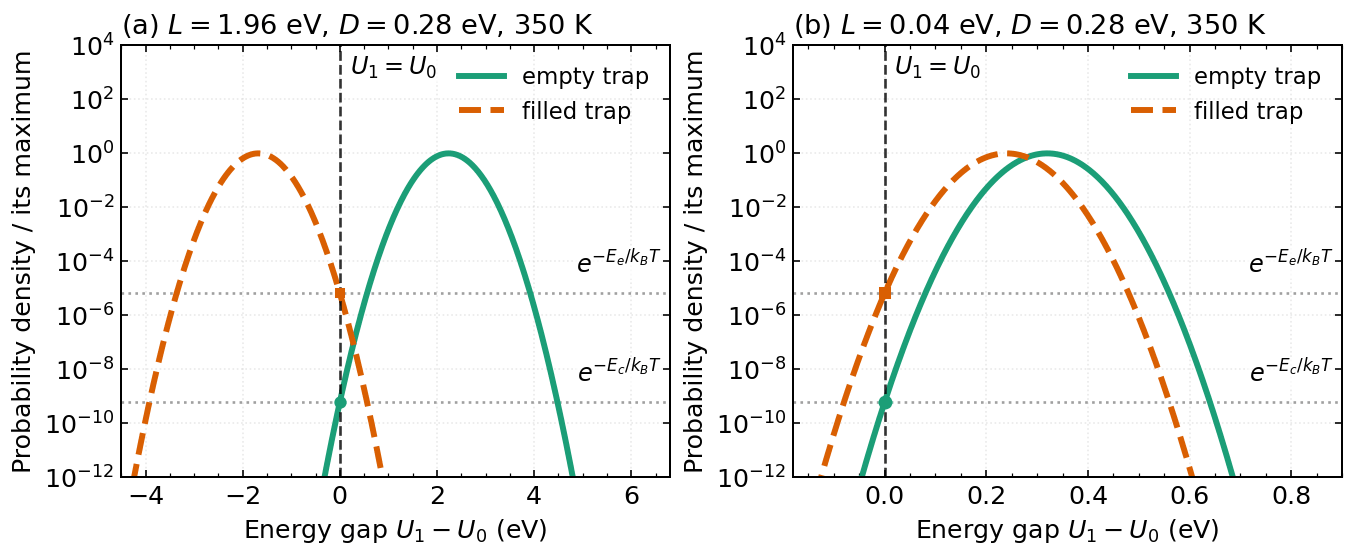

The teal dots sit at the same height in both panels, and so do the orange squares. Yet the horizontal scales differ by about a factor of ten, and these are supposed to be two very different traps. Why does a second trap with the same pair of barriers exist at all?

What I plotted: a model oxide trap that swaps one electron with a transistor channel, with classical atoms and equal spring constants in both charge states. $U_0$ and $U_1$ are the energies with the trap empty and filled, for the same atomic positions. The electron can transfer where they match, on the vertical dashed line. $L$ is the energy needed to distort the trap into its other relaxed shape, and $D$ is the energy cost of capture between relaxed states.

Start with teal. Its summit is 2.24 eV from the line in (a), but only 0.32 eV in (b). That is 7 times closer, so matching should be much easier, unless the fluctuations have shrunk too.

Check the widths along the bottom edge, at $10^{-12}$:

- (a): from about −0.3 to 4.8 eV, so 5.1 eV
- (b): from about −0.04 to 0.69 eV, so 0.73 eV

Ratio: $5.1/0.73\approx7.0$. The hump is closer and narrower by the same factor, so the line cuts it at the same relative height.

The narrowing makes sense. If the two relaxed shapes are a distance $d$ apart, the gap $U_1-U_0$ changes with atomic position at a rate proportional to $d$, while $L\propto d^2$. Thermal motion therefore spreads the gap by an amount proportional to $\sqrt L$, and $\sqrt{1.96/0.04}=7$.

Orange passes the same test, with one difference: compare which side of the dashed line its summit is on in each panel. The barrier depends on the distance squared, so it cannot register the side. That lost sign is what lets the second trap exist.

Can an experiment get the sign back? Suppose a change of gate bias lowers $D$ from 0.28 to 0.18 eV and leaves $L$ alone. All four humps slide left by 0.10 eV without changing width. One orange summit retreats from the line and the other approaches it. The emission barrier is $E_e=(L-D)^2/(4L)$, so it goes from 0.36 eV to

$$\text{(a)}\quad \frac{(1.96-0.18)^2}{4\times1.96}=0.40\ \text{eV}$$

$$\text{(b)}\quad \frac{(0.04-0.18)^2}{4\times0.04}=0.12\ \text{eV}$$

Up in one, down in the other. Two barriers at one bias leave both traps possible; in this model, the direction in which the emission barrier moves at a second bias picks one.